Dear colleague,

The finite spectrum $2\cos[\alpha(n+g)/2]$ of the compact two-body Ruijsenaars model rests on a relation between the step $\alpha$, the coupling $g$ and the number of sites. If you build the model as a chain and miss that relation by a phase $\delta$, the angle inside each cosine moves by a fraction of $\delta$ that depends on the level. I derive that fraction below and evaluate it for a model row of nine quantum dots.

\paragraph{The operator and its polynomials.}
Let $z=e^{i\theta}$, with $\theta$ the relative coordinate of the two particles, and let $T_s f(z)=f(sz)$. The trigonometric Ruijsenaars operator is
\begin{equation}
D=\frac{1-tz^2}{1-z^2}\,T_{\sqrt q}+\frac{1-t/z^2}{1-1/z^2}\,T_{1/\sqrt q}.
\end{equation}
Take first $0<q<1$ and write $(x;q)_n=\prod_{j=0}^{n-1}(1-xq^j)$. By the $q$-binomial theorem, $h(x)=(tx;q)_\infty/(x;q)_\infty$ equals $\sum_k x^k(t;q)_k/(q;q)_k$ for $|x|<1$. The Rogers $q$-ultraspherical polynomials are defined, for small $u$, by
\begin{equation}
G(z,u)=h(uz)\,h(u/z)=\sum_{n\ge0}C_n(\cos\theta;t|q)\,u^n .
\end{equation}
Put $x=uz/\sqrt q$, $y=u/(z\sqrt q)$ and $r(x)=(1-tx)/(1-x)$, so that $h(x)=r(x)h(qx)$. After division by $h(qx)h(qy)$, the statement $DG(z,u)=G(z,u/\sqrt q)+t\,G(z,\sqrt q\,u)$ becomes
\begin{equation}
\frac{y-tx}{y-x}\,r(y)+\frac{x-ty}{x-y}\,r(x)=r(x)\,r(y)+t ,
\end{equation}
which you can confirm by clearing the denominators. The coefficient of $u^n$ gives
\begin{equation}\label{eigen}
DC_n=\bigl(q^{-n/2}+t\,q^{n/2}\bigr)C_n .
\end{equation}
For $t=q^g$ and $q=e^{-2\beta}$ the eigenvalue is $2\sqrt t\,\cosh[\beta(n+g)]$. Divided by $\sqrt t$ it equals $2+\beta^2(n+g)^2+O(\beta^4)$, which contains the Sutherland ladder $(n+g)^2$.

The correction will need $C_n$ at two points where the infinite products partly cancel. At $z=\sqrt t$ the generating function is $(t^2u/z;q)_\infty/(u/z;q)_\infty$. At $z=\sqrt{t/q}$ it is $(t^2u/(qz);q)_\infty/[(1-uz)(u/z;q)_\infty]$. The $q$-binomial theorem then gives
\begin{equation}\label{values}
C_n\big|_{z=\sqrt t}=z^{-n}\frac{(t^2;q)_n}{(q;q)_n},\qquad
C_n\big|_{z=\sqrt{t/q}}=\sum_{k=0}^{n}z^{n-2k}\frac{(t^2/q;q)_k}{(q;q)_k}.
\end{equation}
Equations \eqref{eigen} and \eqref{values} are identities between rational functions of $\sqrt q$, $\sqrt t$ and $z$. They therefore hold on $|q|=1$ as well, provided $(q;q)_n\ne0$.

\paragraph{The compact model.}
Set $q=e^{i\alpha}$ and $t=q^g$, with $\alpha>0$ and the convention $q^x=e^{i\alpha x}$. I use the abbreviations
\begin{equation}
[x]=\frac{\sin(\alpha x/2)}{\sin(\alpha/2)},\qquad
[x]_n=\prod_{j=0}^{n-1}[x+j],\qquad [n]!=[1]_n .
\end{equation}
Since $(q^x;q)_n/(q;q)_n=q^{n(x-1)/2}[x]_n/[n]!$, removing a constant phase makes the polynomials real:
\begin{equation}
R_n(\theta)=q^{-n(g-1)/2}C_n=\sum_{k=0}^{n}\frac{[g]_k\,[g]_{n-k}}{[k]!\,[n-k]!}\cos[(n-2k)\theta].
\end{equation}
The operator $D/\sqrt t$ shifts $\theta$ by $\pm\alpha/2$, with coefficients $\sin(\theta\pm\alpha g/2)/\sin\theta$. On the lattice $\theta_m=\alpha(m+g)/2$, equation \eqref{eigen} reads
\begin{equation}\label{lattice}
A_mR_n(\theta_{m+1})+B_mR_n(\theta_{m-1})=E_nR_n(\theta_m),
\end{equation}
\begin{equation}
A_m=\frac{[m+2g]}{[m+g]},\qquad B_m=\frac{[m]}{[m+g]},\qquad E_n=2\cos\theta_n .
\end{equation}
The two points of \eqref{values} are $\theta_0$ and $\theta_{-1}$, and the values there become
\begin{equation}\label{special}
R_n(\theta_0)=\frac{[2g]_n}{[n]!},\qquad
R_n(\theta_{-1})=S_n=\sum_{k=0}^{n}b_k,\qquad b_k=\frac{[2g-1]_k}{[k]!}.
\end{equation}

Keep the sites $m=0,\dots,M$, with $M\ge1$, and call $H$ the tridiagonal matrix with zero diagonal, $H_{m,m+1}=A_m$ and $H_{m,m-1}=B_m$. Define the closure defect
\begin{equation}
\delta=\pi-\frac{\alpha}{2}(M+2g).
\end{equation}
My premises are $g\ge1$ and $|\delta|<\alpha/2$. They make $A_0,\dots,A_{M-1}$ and $B_1,\dots,B_M$ positive, as well as $[n]!$ and $R_n(\theta_0)$ for $n\le M$. A diagonal rescaling then turns $H$ into a real symmetric chain with bonds
\begin{equation}\label{bonds}
\kappa_m=\sqrt{A_mB_{m+1}}=\sqrt{\frac{[m+1]\,[m+2g]}{[m+g]\,[m+g+1]}},\qquad m=0,\dots,M-1 .
\end{equation}
This is the chain you would build. I call its eigenvalues $\lambda_0>\lambda_1>\dots>\lambda_M$.

\paragraph{Where the assumption enters.}
At the left end, \eqref{lattice} makes no reference to the missing site $m=-1$, because $B_0=0$ for every $\alpha$. At the right end it refers to the missing site $M+1$ through
\begin{equation}
A_M=\frac{\sin\delta}{\sin\theta_M}.
\end{equation}
The assumption behind the finite spectrum is $\delta=0$, which removes this term.

To see what the term does, let $p_m(\lambda)$ be the determinant of $\lambda-H$ restricted to the first $m$ sites. Expansion along the last row gives $p_{m+1}=\lambda p_m-A_{m-1}B_m\,p_{m-1}$, with $p_0=1$ and $p_1=\lambda$. By \eqref{lattice}, the numbers $A_0\cdots A_{m-1}R_n(\theta_m)/R_n(\theta_0)$ obey the same recurrence and starting values at $\lambda=E_n$. The characteristic polynomial $p=p_{M+1}$ of the whole chain therefore satisfies
\begin{equation}\label{char}
p(E_n)=A_0A_1\cdots A_M\,\frac{R_n(\theta_{M+1})}{R_n(\theta_0)},\qquad n=0,\dots,M .
\end{equation}
For $\delta=0$ the right side vanishes. The $M+1$ numbers $E_n$ are distinct, since $0<\theta_n<\pi$, so they make up the whole spectrum: $\lambda_n=2\cos[\alpha(n+g)/2]$. For $\delta\ne0$ the polynomials still solve the difference equation, but $A_M$ no longer vanishes, and \eqref{char} measures how far $E_n$ is from being a root.

\paragraph{The first correction.}
Hold $M$ and $g$ fixed and let $\alpha=\alpha_0(1-\delta/\pi)$, where $\alpha_0=2\pi/(M+2g)$. The roots of $p$ are simple at $\delta=0$ and its coefficients are analytic in $\delta$, so
\begin{equation}\label{newton}
\lambda_n-E_n=-\frac{p(E_n)}{p'(E_n)}+O(\delta^2).
\end{equation}
The factor $A_M$ is already of first order, and every other factor may be taken at $\alpha_0$. From here on the brackets, $b_k$ and $S_n$ are evaluated at $\alpha_0$, and $\theta_n^0=\alpha_0(n+g)/2$. At this step value the brackets have the reflection property $[x]=[M+2g-x]$.

Reflection gives $[2g]_n=[M]!/[M-n]!$. It also gives $\theta^0_{M+1}=\pi-\theta^0_{-1}$, while the cosine sum for $R_n$ shows that $R_n(\pi-\theta)=(-1)^nR_n(\theta)$. With \eqref{special}, the two factors in \eqref{char} are, to leading order,
\begin{equation}
\frac{R_n(\theta_{M+1})}{R_n(\theta_0)}=(-1)^nS_n\frac{[n]!\,[M-n]!}{[M]!},
\end{equation}
\begin{equation}
A_0\cdots A_M=\frac{2\delta}{P}\Bigl(2\sin\frac{\alpha_0}{2}\Bigr)^{M}[M]!,\qquad
P=\prod_{m=0}^{M}2\sin\theta_m^0 .
\end{equation}

The derivative $p'(E_n)$ at closure is the product of the level differences
\begin{equation}
E_n-E_k=4\cos\frac{\alpha_0(M-n-k)}{4}\,\sin\frac{\alpha_0(k-n)}{4}
\end{equation}
over $k\ne n$. As $k$ runs from $0$ to $M$, both $M-n-k$ and $k-n$ run through the integers from $-n$ to $M-n$. The sines and cosines thus pair into sines of the doubled angle, $n$ of which are negative. The cosine left out at $k=n$ equals $\sin\theta_n^0$ and has to be divided out. Hence
\begin{equation}
p'(E_n)=(-1)^n\Bigl(2\sin\frac{\alpha_0}{2}\Bigr)^{M}\frac{[n]!\,[M-n]!}{\sin\theta_n^0}.
\end{equation}
The signs and factorials cancel in \eqref{newton} and leave
\begin{equation}\label{shift}
\lambda_n-E_n=-2\delta\,F_n\sin\theta_n^0+O(\delta^2),\qquad F_n=\frac{S_n}{P}.
\end{equation}
To the same order this is a shift of the angle, which is the result I announced:
\begin{equation}\label{result}
\lambda_n=2\cos\phi_n,\qquad \phi_n=\frac{\alpha}{2}(n+g)+\delta\,F_n+O(\delta^2).
\end{equation}
The first term of $\phi_n$ contains the actual step $\alpha$.

\paragraph{What follows from it.}
Changing the sign of the amplitude on every second site turns $H$ into $-H$. Therefore $\lambda_{M-n}=-\lambda_n$ and $\phi_n+\phi_{M-n}=\pi$. The uncorrected angles have $\theta_n+\theta_{M-n}=\pi-\delta$, so the correction has to supply the missing phase:
\begin{equation}\label{sumrule}
F_n+F_{M-n}=1 .
\end{equation}
The $b_k$ are positive for $k\le M$, so $F_n$ rises with $n$ and lies between $0$ and $1$. For positive $\delta$ the first-order term lowers every level below $E_n$, by less than $2\delta$.

For $g=1$ you can check \eqref{result} directly. Then $b_k=1$ and $S_n=n+1$, and \eqref{sumrule} gives $P=M+2$. The angles become $\phi_n=\pi(n+1)/(M+2)$, whatever the value of $\alpha$. These are the angles of the uniform open chain, as they must be, since \eqref{bonds} gives $\kappa_m=1$.

By \eqref{result}, neighbouring angles differ by
\begin{equation}\label{spacing}
\phi_{n+1}-\phi_n=\frac{\alpha}{2}+\delta\,\frac{b_{n+1}}{P}+O(\delta^2).
\end{equation}
The ratio $b_2/b_1=[2g]/[2]=[M]/[2]$ exceeds $1$ when $g>1$ and $M\ge3$. The angles are then unevenly spaced at first order, and no refit of $\alpha$ and $g$ puts them back on a ladder $\alpha(n+g)/2$.

For $g=2$ the sum can be done. Here $b_k=[k+1][k+2]/[2]$, and writing the product of sines as a difference of cosines gives
\begin{equation}
S_n=\frac{1}{4\sin^2(\alpha_0/2)}\Bigl(n+2-\frac{\sin2\theta_n^0}{\sin\alpha_0}\Bigr).
\end{equation}
By \eqref{sumrule}, $P=S_n+S_{M-n}=(M+4)/[4\sin^2(\alpha_0/2)]$, so that
\begin{equation}\label{gtwo}
F_n=\frac{1}{M+4}\Bigl(n+2-\frac{\sin2\theta_n^0}{\sin\alpha_0}\Bigr).
\end{equation}
For large $M$ at fixed $n$ this behaves as $(2\pi^2/3)(n+1)(n+2)(n+3)/(M+4)^3$. In that limit the distance from the band edge, $2-E_n\simeq\alpha^2(n+2)^2/4$, is the Sutherland ladder, and its first-order relative change is $(4\pi/3)\,\delta\,(n+1)(n+3)/(M+4)^2$. At the opposite edge $F_{M-n}$ tends to $1$, so those angles take up the full defect.

\paragraph{The size in a row of dots.}
Take as a model one electron in a row of semiconductor quantum dots, with one orbital per dot, equal site energies set to zero, and nearest-neighbour hopping energies $J\kappa_m$. Its levels are $J\lambda_n$. I assume $M=8$, $g=2$ and $J=1$ meV, so the numbers below belong to this model. Closure requires $\alpha_0=0.5236$. I further assume that all bonds follow \eqref{bonds} with a step that is too small by 1 percent, so that $\alpha=0.5184$ and $\delta=0.0314$. This satisfies the premise $|\delta|<\alpha/2$. The first and last hopping energies, both 0.7962 meV at closure, become 0.7967 meV and 0.8149 meV.

The table lists the uncorrected levels $JE_n$ and the correction $J(\lambda_n-E_n)$, all in meV. The correction is computed once from \eqref{result} without its remainder and once by numerical diagonalisation of the chain.

\begin{center}
\begin{tabular}{ccrrr}
$n$ & $F_n$ & $JE_n$ & from \eqref{result} & diagonalised \\
\hline
0 & $0.0223$ & $1.7373$ & $-0.00070$ & $-0.00078$ \\
1 & $0.0833$ & $1.4253$ & $-0.00368$ & $-0.00400$ \\
2 & $0.1890$ & $1.0181$ & $-0.01024$ & $-0.01076$ \\
3 & $0.3333$ & $0.5429$ & $-0.02019$ & $-0.02061$ \\
4 & $0.5000$ & $0.0314$ & $-0.03141$ & $-0.03141$ \\
5 & $0.6667$ & $-0.4822$ & $-0.04054$ & $-0.04012$ \\
6 & $0.8110$ & $-0.9635$ & $-0.04434$ & $-0.04381$ \\
7 & $0.9167$ & $-1.3805$ & $-0.04110$ & $-0.04077$ \\
8 & $0.9777$ & $-1.7053$ & $-0.03129$ & $-0.03120$ \\
\end{tabular}
\end{center}

The last two columns differ by at most 0.00053 meV. The correction is largest in magnitude at $n=6$, where it amounts to 10.7 percent of the gap between levels $6$ and $7$ of the closed chain.

The plot below shows the fraction $F_n$ for $M=8$, with \eqref{gtwo} drawn for continuous $n$ and the points giving $(\phi_n-\theta_n)/\delta$ from diagonalisation at $\delta=0.0314$. The points follow an S-shaped curve, on which the highest level, $n=0$, takes up almost none of the defect and the lowest almost all of it. For $g=1$ the fraction is the straight line $(n+1)/(M+2)$, which keeps the angles evenly spaced; both curves pass through $1/2$ at the middle level, as \eqref{sumrule} requires.

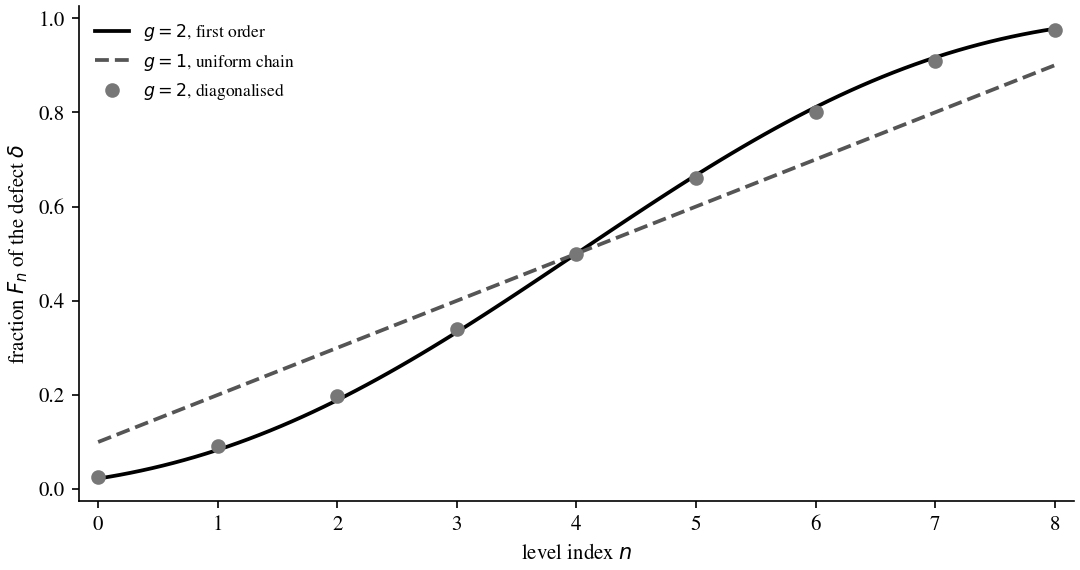

If you compare with the design spectrum at $\alpha_0$, you must add the motion of $E_n$ itself. For $n=6$ the change of step raises $JE_6$ by 0.0365 meV, and the correction more than cancels this, leaving a net displacement of $-0.0078$ meV. The uneven spacing shows in the difference $(\phi_4-\phi_3)-(\phi_1-\phi_0)$, which vanishes at closure. Here it is 0.0033 rad from \eqref{spacing} and 0.0030 rad from diagonalisation.

Finally, suppose that you resolve the levels to an assumed $\Gamma=0.01$ meV. By \eqref{shift}, the first-order correction stays below $\Gamma$ for all nine levels if
\begin{equation}
|\delta|<\frac{\Gamma}{2J\max_n\bigl(F_n\sin\theta_n^0\bigr)}=0.0071 .
\end{equation}
To use $2J\cos[\alpha(n+g)/2]$ uncorrected at that resolution, you therefore need $\alpha$ within 0.23 percent of $2\pi/(M+2g)$.

With best wishes